## Appendix A. Overflow rinse with carry-over and an impure feed

### A.1 Premises

A load of wafers with wetted area $A$ leaves a phosphoric acid bath carrying a film of thickness $d$ and volume $v=Ad$. At $t=0$ it is immersed in a tank that receives reclaimed water at a constant flow $Q$ and overflows at the same rate. The results hold under four premises.

1. Concentration means total dissolved phosphorus, summed over $\mathrm{H_3PO_4}$ and its three anions. Proton transfer conserves this sum, so no equilibrium constant enters the balance.
2. The film arrives at concentration $C_f$. The feed has a constant concentration $C_{\rm in}$, with $0\le C_{\rm in}<C_f$.
3. Before immersion the tank holds feed water, and the liquid displaced by the load is feed water. Afterwards the liquid volume, film included, is $V>v$.
4. Volumes are additive, and the solute does not adsorb, precipitate or evaporate.

We write $\tau=V/Q$ and $\Delta=C_f-C_{\rm in}$, and call $u=C-C_{\rm in}$ the excess concentration.

### A.2 One cell

The smallest model is a single well-mixed cell, in which the film mixes with the tank at the moment of immersion. Conservation of solute gives $VC_0=vC_f+(V-v)C_{\rm in}$, so the initial concentration is

$$C_0=C_{\rm in}+\frac{v}{V}\,\Delta . \tag{A1}$$

The overflow leaves at the concentration of the cell. The balance $V\,dC/dt=Q(C_{\rm in}-C)$ therefore reads $du/dt=-u/\tau$, and

$$C(t)=C_{\rm in}+(C_0-C_{\rm in})\,e^{-Qt/V}. \tag{A2}$$

A target $C_t$ with $C_{\rm in}<C_t<C_0$ is reached at the time

$$t_1=\frac{V}{Q}\ln\frac{C_0-C_{\rm in}}{C_t-C_{\rm in}} . \tag{A3}$$

A target $C_t\ge C_0$ is met from the start. A target $C_t\le C_{\rm in}$ is not met at any finite time, because the second term of (A2) is positive. The water consumed, $Qt_1$, is independent of $Q$. At fixed feed concentration, each tenfold reduction of the margin $C_t-C_{\rm in}$ adds $\tau\ln 10$ to the rinse.

For $C_t<vC_f/V$, subtracting the time for a pure feed gives the delay due to the impurity:

$$t_1(C_{\rm in})-t_1(0)=\tau\ln\frac{1-C_{\rm in}/C_f}{1-C_{\rm in}/C_t}. \tag{A4}$$

This delay diverges logarithmically as $C_{\rm in}$ approaches $C_t$ from below.

A trace ion that is absent from the film and present in the feed at concentration $S_{\rm in}$ obeys the same balance, provided that it satisfies premise 4. Setting its film concentration to zero in (A1) gives

$$S(t)=S_{\rm in}\left(1-\frac{v}{V}\,e^{-t/\tau}\right). \tag{A5}$$

The rinse thus raises the concentration of this ion toward its feed value while it removes the acid.

### A.3 Two cells: dilution as a limit

To resolve the dilution in time, let the film be cell 1, of fixed volume $v$, and the remaining bath be cell 2, of volume $V_b=V-v$. Both are well mixed, and they exchange liquid at a flow $G>0$ in each direction. Feed and overflow connect to cell 2. With $a=G/v$, $b=G/V_b$ and $q=Q/V_b$, the excesses obey

$$\frac{du_1}{dt}=-a(u_1-u_2),\qquad \frac{du_2}{dt}=b(u_1-u_2)-qu_2, \tag{A6}$$

with $u_1(0)=\Delta$ and $u_2(0)=0$. The decay rates are the roots of $p(\lambda)=\lambda^2-(a+b+q)\lambda+aq$:

$$\lambda_\pm=\tfrac12\left[a+b+q\pm\sqrt{(a+b+q)^2-4aq}\right]. \tag{A7}$$

The initial values and the initial slopes, $-a\Delta$ and $b\Delta$, fix the amplitudes:

$$u_1=\Delta\,\frac{(\lambda_+-a)\,e^{-\lambda_-t}+(a-\lambda_-)\,e^{-\lambda_+t}}{\lambda_+-\lambda_-},\qquad u_2=\Delta\,\frac{b\left(e^{-\lambda_-t}-e^{-\lambda_+t}\right)}{\lambda_+-\lambda_-}. \tag{A8}$$

Since $p(0)>0$ and $p(a)=-ab<0$, the rates satisfy $0<\lambda_-<a<\lambda_+$. Both terms of $u_1$ are then positive and decreasing. For $C_{\rm in}<C_t<C_f$, the equation $u_1(t_2)=C_t-C_{\rm in}$ has one root $t_2$, the rinse time of the film.

As $G\to\infty$, the ratio $\lambda_+/(a+b)$ tends to 1. The product $\lambda_+\lambda_-=aq$ then gives $\lambda_-\to aq/(a+b)=Q/V$. The fast terms vanish at any fixed $t>0$, and both slow amplitudes tend to $\Delta\,b/(a+b)=v\Delta/V$. Both cells therefore follow (A2), with the initial value (A1).

At finite $G$ the film lags behind this limit. From (A8),

$$u_1-u_2=\Delta\,\frac{(\lambda_+-a-b)\,e^{-\lambda_-t}+(a+b-\lambda_-)\,e^{-\lambda_+t}}{\lambda_+-\lambda_-},$$

which is positive because $p(a+b)=-bq<0$ places $a+b$ between the roots. The mean excess $\bar u=(vu_1+V_bu_2)/V$ consequently lies between $u_2$ and $u_1$. It starts at $C_0-C_{\rm in}$ and obeys $d\bar u/dt=-u_2/\tau>-\bar u/\tau$. Hence, for $t>0$,

$$u_1>\bar u>(C_0-C_{\rm in})\,e^{-t/\tau},$$

and $t_2>t_1$ for every target in the range of (A3).

### A.4 Comparison with the general statement

Consider any finite network of well-mixed cells with constant volumes $V_i$. Cell $i$ receives a feed flow $f_i$ at $C_{\rm in}$, loses an overflow $w_i$, and receives a flow $Q_{ij}$ from each other cell $j$. All flows are steady, and every cell has a flow path to an overflow. The film is cell 1, and the other cells start at $C_{\rm in}$.

Constant volume requires equal inflow and outflow, $D_i=f_i+\sum_jQ_{ij}=w_i+\sum_jQ_{ji}$. The feed concentration then cancels from the balance for the excess:

$$V_i\frac{du_i}{dt}=\sum_{j\ne i}Q_{ij}u_j-D_iu_i . \tag{A9}$$

For the amounts $V_iu_i$, this is the master equation of a finite absorbing Markov chain, with the overflow as the absorbing state. The amounts therefore stay non-negative and tend to zero. Dropping the non-negative sum in (A9) gives $u_1(t)\ge\Delta\,e^{-D_1t/v}>0$. In every such network, the film reaches a target $C_t<C_f$ in finite time if and only if $C_t>C_{\rm in}$.

Summing (A9) over the cells and integrating over time gives

$$\int_0^\infty\sum_i w_iu_i\,dt=v\Delta . \tag{A10}$$

Both small models reproduce this value. One cell gives $Q\tau(C_0-C_{\rm in})=v\Delta$, and two cells give $Q\Delta\,b/(\lambda_+\lambda_-)=v\Delta$.

The floor $C_{\rm in}$ and the discharged excess (A10) are thus independent of the mixing pattern, whereas the rinse time depends on it. If the whole feed passes through the film cell first, with no return flow, then $u_1=\Delta\,e^{-Qt/v}$, and the rinse time is $t_s=(v/Q)\ln[\Delta/(C_t-C_{\rm in})]$.

### A.5 Numerical example

All parameters are assumed values of a model rinse. The tank has $V$ = 0.02 m³ and $Q$ = 200 cm³/s. The film has $A$ = 2 m², $d$ = 20 µm and $C_f$ = 10000 mol/m³. The feed carries $C_{\rm in}$ = 0.005 mol/m³, and the target is $C_t$ = 0.01 mol/m³.

These values give $v$ = 40 cm³, $\tau$ = 100 s and $C_0$ = 20.0 mol/m³. The one-cell rinse takes 829 s, of which 69.3 s is the delay (A4). A tenfold reduction of the margin adds 230 s. Routing the feed through the film cell would give the shorter time $t_s$ = 2.90 s.

The table varies the assumed feed concentration at fixed target. It uses two assumed exchange flows, $G_1$ = 2 cm³/s and $G_2$ = 20 cm³/s.

| $C_{\rm in}$ (mol/m³) | $t_1$ (s) | $Qt_1$ (m³) | $t_2$ at $G_1$ (s) | $t_2$ at $G_2$ (s) |
|---|---|---|---|---|
| 0 | 760 | 0.152 | 805 | 764 |
| 0.005 | 829 | 0.166 | 874 | 833 |
| 0.009 | 990 | 0.198 | 1035 | 994 |
| 0.0099 | 1221 | 0.244 | 1266 | 1225 |

In each row $t_2$ exceeds $t_1$, and the larger exchange flow brings it closer. At $G_1$ the time constants are $1/\lambda_-$ = 100.05 s and $1/\lambda_+$ = 19.95 s. The slow amplitude of $u_1/\Delta$ is 0.00312, compared with the one-cell value $v/V$ = 0.00200.

After a fast initial dilution, the film concentration at $G_1$ runs nearly parallel to the one-cell curve and above it, and both level off at the same floor $C_{\rm in}$ = 0.005 mol/m³. The figure plots these concentrations against time on a logarithmic scale, at $\tau$ = 100 s, together with the one-cell result for a pure feed, which keeps falling exponentially. The target $C_t$ = 0.01 mol/m³ is crossed at 760 s with the pure feed, and with the impure feed at 829 s for one cell and 874 s for the film of the two-cell model.

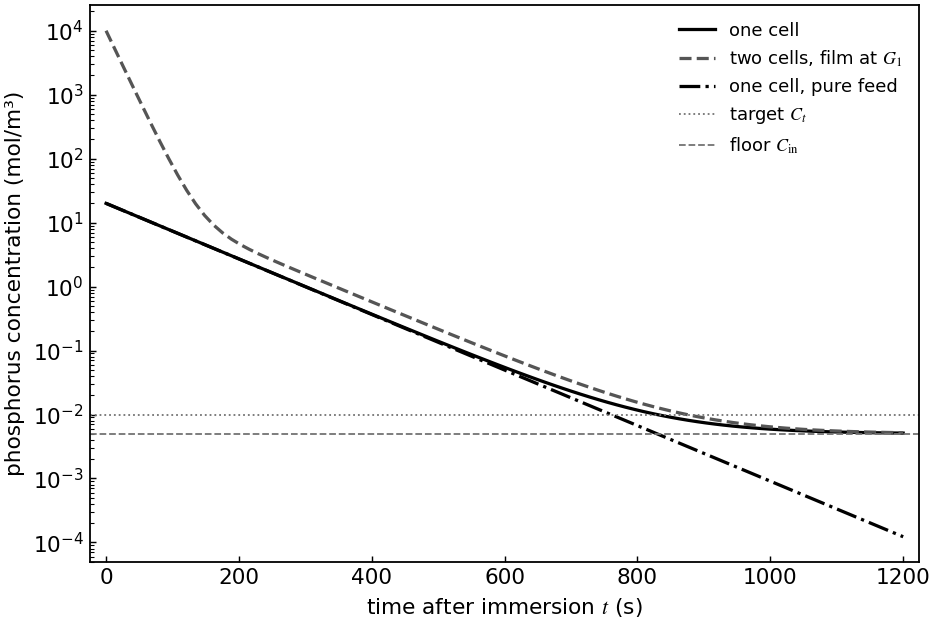

Finally, let the withdrawn load carry a film of the same thickness $d$ at the one-cell concentration, and let this film dry in place with its solute retained. The residue per unit area is $N_AdC$, where $N_A$ is the Avogadro constant. Withdrawal at $t_1$ leaves 1.20 × 10¹³ phosphorus atoms per cm², and longer rinsing lowers this toward the floor $N_AdC_{\rm in}$ = 6.02 × 10¹² per cm². A trace ion with an assumed $S_{\rm in}$ = 0.001 mol/m³ leaves 1.20 × 10¹² ions per cm² at $t_1$, and by (A5) longer rinsing does not lower this residue.